EDGE-LIMITED MEAN FREE PATH OF A RIBBON SUBBAND

1. Statement

A straight conducting carbon ribbon of width W has the linear bulk dispersion E = ħv|k|. Its subband n opens at the energy Eₙ > 0. An electron at the Fermi energy EF > Eₙ is backscattered with probability P at each edge encounter, and edge encounters are its one source of scattering. Its mean free path along the ribbon is

λₙ = (W/P) √[(EF/Eₙ)² − 1].   (1)

Four further results are proved below.

(a) Between two successive edge encounters the electron advances along the ribbon by the hop length

Lₙ = W √[(EF/Eₙ)² − 1],   so that λₙ = Lₙ/P.   (2)

(b) As the subband just opens, EF → Eₙ from above, λₙ vanishes as

λₙ ≈ (W/P) √[2(EF − Eₙ)/Eₙ].   (3)

(c) A ribbon segment of length ℓ = N Lₙ, which contains N encounters, transmits the fraction

Tₙ = 1 / {1 + ℓ/[(1 − P)λₙ]}   (4)

of the electrons entering subband n, if fluxes are added without interference.

(d) If W is varied at fixed EF, v, P and edge condition, the local exponent of the width dependence is

d ln λₙ / d ln W = 2 + 1/[(EF/Eₙ)² − 1].   (5)

2. Premises and conventions

The ribbon lies along x and occupies 0 < y < W. Energies are measured from the point where the bulk bands cross, and the electron has E > 0. The speed v is a constant of the model. The following premises are used.

P1. The bulk dispersion is E = ħv √(kx² + ky²).

P2. The edges fix the magnitude of the transverse wave number in subband n at a value kₙ > 0 that does not depend on kx. The subband is therefore E = ħv √(kx² + kₙ²), and its minimum, at kx = 0, is Eₙ = ħv kₙ.

P3. Between the edges the electron moves freely, with the bulk group velocity that belongs to (kx, ky) and with |ky| = kₙ. Section 4 obtains the hop length again from waves, without this premise.

P4. Each edge encounter has one of two outcomes. With probability 1 − P the reflection is specular: ky changes sign and kx is kept. With probability P the electron is backscattered: both kx and ky change sign, so that it retraces its path. Different encounters are statistically independent, and 0 < P < 1.

P5. Both outcomes conserve the energy EF and leave the electron in subband n.

The mean free path λₙ is defined as the mean distance, measured along x, between two successive backscatterings. Under P4 every backscattering takes place at an edge, so each free path begins and ends at an edge.

3. Proof of the mean free path

Step 1: longitudinal wave number. Let q > 0 be the magnitude of kx at the Fermi energy. From P2,

EF² = (ħv)² (q² + kₙ²) = (ħv)² q² + Eₙ².

Solving for q and using Eₙ = ħv kₙ gives

q = √(EF² − Eₙ²)/(ħv) = kₙ √[(EF/Eₙ)² − 1].   (6)

The root is real and positive because EF > Eₙ.

Step 2: velocity components. The group velocity is the gradient of E with respect to ħk. From P1,

vx = (1/ħ) ∂E/∂kx = v kx/√(kx² + ky²),
vy = (1/ħ) ∂E/∂ky = v ky/√(kx² + ky²).

At the Fermi energy the square root equals EF/(ħv). With |kx| = q and |ky| = kₙ this becomes

|vx| = v √[1 − (Eₙ/EF)²],   |vy| = v Eₙ/EF.   (7)

The squares of the two components add up to v², as they must for a linear isotropic dispersion.

Step 3: hop length. Both outcomes in P4 reverse vy. After any encounter the electron therefore leaves the edge and crosses the full width W to the opposite edge. The crossing takes the time

τₙ = W/|vy| = W EF/(v Eₙ).   (8)

During this time the electron advances along the ribbon by

Lₙ = |vx| τₙ = W |vx|/|vy| = W q/kₙ = W √[(EF/Eₙ)² − 1],

where the last equality is (6). This is the hop length in (2). The speed v has cancelled, since it multiplies both velocity components.

Step 4: mean number of hops. Start the count just after a backscattering. Let J be the number of the encounter at which the next backscattering occurs, so that J = 1, 2, 3, and so on. The event J > j means that the first j encounters were all specular. By independence its probability is (1 − P)^j. The mean of a positive integer variable is the sum of these tail probabilities over j = 0, 1, 2, …, and the geometric series gives

⟨J⟩ = 1 + (1 − P) + (1 − P)² + … = 1/[1 − (1 − P)] = 1/P.   (9)

Step 5: mean distance. Specular encounters keep the sign of kx, so all J hops between two backscatterings point the same way along x. Their total length is J Lₙ. Since Lₙ is the same for every hop,

λₙ = ⟨J⟩ Lₙ = Lₙ/P = (W/P) √[(EF/Eₙ)² − 1].

This proves (1).

4. The hop length from waves

The quantity Lₙ can also be found from the decay of a guided wave, with no reference to a trajectory. Premises P1 and P2 are kept, P3 is dropped, and P4 is replaced by its wave counterpart: each edge reflection multiplies the amplitude of the forward-going wave by √(1 − P) and by a phase factor. The phases of the two edges add up to a constant θ that does not depend on the wave vector. The backscattered part leaves the forward wave and is not returned to it.

A guided wave must reproduce itself after one transverse round trip. The round trip covers the distance 2W and includes two reflections, so

(1 − P) exp[i(2ky W + θ)] = 1.   (10)

For P = 0 this fixes the real value ky = kₙ. For P > 0 the phase condition on the real part is unchanged, while the modulus requires (1 − P) exp(−2W Im ky) = 1. With the abbreviation

γ = −ln(1 − P) > 0

the solution is ky = kₙ − iγ/(2W).

The energy stays real and equal to EF, so kx² + ky² = q² + kₙ². Inserting ky gives

kx² = q² + iγkₙ/W + γ²/(4W²).   (11)

Let both γkₙ/(Wq²) and γ²/(4W²q²) be small compared with 1. To first order in γ the root with positive real part is then

kx = q + iγkₙ/(2Wq).

The intensity of the forward wave varies as exp(−2x Im kx), which is

exp[−γ x kₙ/(Wq)] = exp(−γx/Lₙ),   Lₙ = W q/kₙ.   (12)

The trajectory model gives the same law. After j hops, at x = j Lₙ, the fraction of electrons not yet backscattered is (1 − P)^j = exp(−γj) = exp(−γx/Lₙ). The two descriptions therefore contain the same hop length.

Equation (11) also shows where they part. At the opening of the subband q = 0, and the right-hand side of (11) is still different from zero, with a positive imaginary part. The wave then has a nonzero decay length. The vanishing of λₙ at the opening is thus a result of the trajectory premise P3, and the first-order agreement requires EF to lie far enough above Eₙ for the two stated ratios to be small.

5. Proof of the transmission formula

By P4 a backscattered electron retraces its path. It meets the same edge points in reverse order, so the encounters along one trajectory form a one-dimensional chain of scatterers with spacing Lₙ. Each scatterer reflects the fraction P and transmits the fraction 1 − P.

Let a and b be the right-going and left-going fluxes on the left of one scatterer, and a′ and b′ those on its right. Adding fluxes without interference gives

a′ = (1 − P) a + P b′,
b = P a + (1 − P) b′.

The second equation yields b′ = (b − P a)/(1 − P). Inserting it in the first gives a′ = [(1 − 2P) a + P b]/(1 − P). With the ratio r = P/(1 − P) these two results read

a′ = a + r(b − a),
b′ = b + r(b − a).   (13)

Subtraction shows that b′ − a′ = b − a. The difference is the same on both sides of every scatterer, so each scatterer adds the same amount r(b − a) to both fluxes. After N scatterers

b_N = b + N r(b − a).

No electrons enter from the right end, hence b_N = 0 and b = a N r/(1 + N r). The transmitted fraction is

Tₙ = 1 − b/a = 1/(1 + N r).

Finally N = ℓ/Lₙ and Lₙ = Pλₙ, so N r = ℓ/[(1 − P)λₙ]. This proves (4).

Three lengths have now appeared: the mean distance λₙ = Lₙ/P, the decay length Lₙ/γ of the unscattered flux, and the length (1 − P)λₙ that enters the transmission. Their order follows from

γ = ∫₀ᴾ dt/(1 − t).

For 0 < t < P the integrand lies between 1 and 1/(1 − P), so P < γ < P/(1 − P). Taking reciprocals and multiplying by Lₙ gives

(1 − P)λₙ < Lₙ/γ < λₙ.   (14)

The outer two lengths differ by the factor 1 − P. All three therefore coincide in the limit of small P.

6. Consequences and remaining proofs

Opening of the subband. Put EF = Eₙ(1 + δ) with δ > 0. Then (EF/Eₙ)² − 1 = 2δ + δ² = 2δ(1 + δ/2). As δ → 0 the last factor tends to 1, which proves (3). The origin of the zero is visible in (7) and (8). The mean time between backscatterings, τₙ/P, tends to the nonzero value W/(vP), while |vx| tends to zero. The electron bounces between the edges and makes no headway along the ribbon.

δ = EF/Eₙ − 1 is varied in the plot, which shows the full result (1) and the opening law (3) on logarithmic axes, with λₙ in units of the fixed length W/P. The two curves merge towards small δ. As δ grows the full result rises above the opening law, and at δ = 1 it is larger by the factor 1.22.

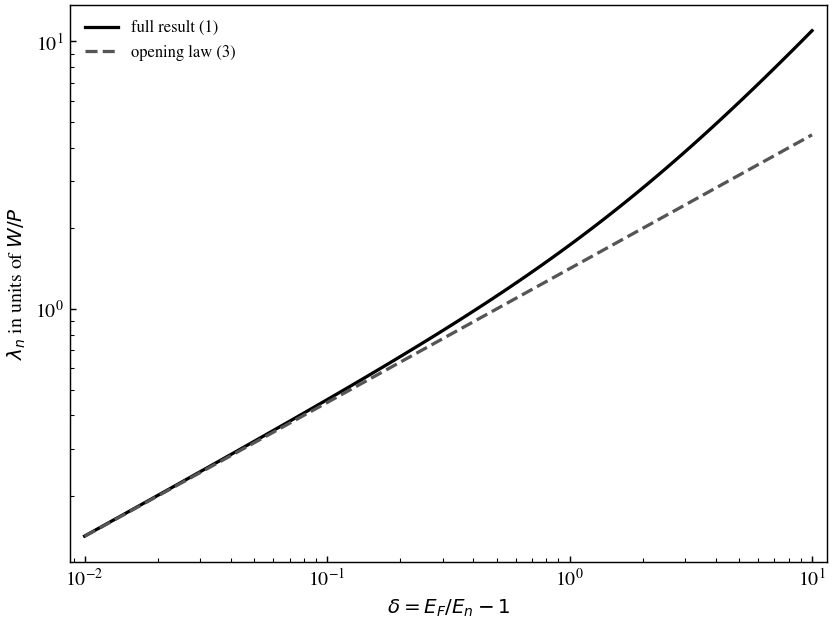

Energy dependence. The square root in (1) rises with EF and falls with Eₙ. At a common Fermi energy and a common P, a subband that opens at a higher energy thus has a shorter mean free path. The value λₙ = W/P is reached when (EF/Eₙ)² = 2, that is, at EF = √2 Eₙ.

Grazing motion. At fixed EF, the limit Eₙ → 0 makes |vy| vanish and the hop length diverge. In this model an electron moving parallel to the edges does not meet them, and λₙ grows without bound.

Width dependence. For a fixed edge condition the phase kₙW is a constant of subband n, because (10) with P = 0 fixes 2kₙW + θ. Hence Eₙ is proportional to 1/W, and EF/Eₙ = AW with a constant A at fixed EF and v. Equation (1) becomes λₙ = (W/P) √(A²W² − 1), and

d ln λₙ / d ln W = 1 + A²W²/(A²W² − 1) = 2 + 1/(A²W² − 1).

This is (5). The exponent exceeds 2 for every open subband. One power of W comes from the longer crossing, and the rest comes from the lower subband edge, which turns the velocity towards the ribbon axis.

7. Numerical illustration

Consider a smooth-edged model carbon ribbon of width W = 15 nm with backscattering probability P = 0.01. The speed is assumed to be v = 10⁶ m/s and the Fermi energy EF = 0.2 eV. The edge condition is assumed to be kₙ = π|m + 1/3|/W with integer m. The results below belong to this model.

With Eₙ = ħv kₙ the subband edges are

Eₙ = (hv/2W) |m + 1/3|,   hv/2W = 138 meV.

In ascending order, m = 0, −1, 1, −2 give the factors 1/3, 2/3, 4/3, 5/3 and the edges

E₁ = 46.0 meV,
E₂ = 91.9 meV,
E₃ = 184 meV,
E₄ = 230 meV.

The Fermi energy lies between E₃ and E₄, so three subbands are open. The prefactor in (1) is W/P = 1500 nm. Equations (2), (1) and (5) then give:

Subband 1: EF/E₁ = 4.35, hop length 63.5 nm, λ₁ = 6350 nm, width exponent 2.06.

Subband 2: EF/E₂ = 2.18, hop length 29.0 nm, λ₂ = 2900 nm, width exponent 2.27.

Subband 3: EF/E₃ = 1.09, hop length 6.43 nm, λ₃ = 643 nm, width exponent 7.44.

Subband 3 is the one nearest its opening, so it is the most demanding case for the comparison in Section 4. Its two expansion ratios are γk₃/(Wq²) = 0.0130 and γ²/(4W²q²) = 7.82 × 10⁻⁶. The decay length of the forward intensity from the full complex root of (11) is 640.14 nm, and the first-order result L₃/γ is 640.12 nm.

The same edges and the same P thus give mean free paths that differ by the factor λ₁/λ₃ = 9.88. The difference comes entirely from the direction of motion: an electron in subband 1 advances 63.5 nm between encounters, and one in subband 3 advances 6.43 nm.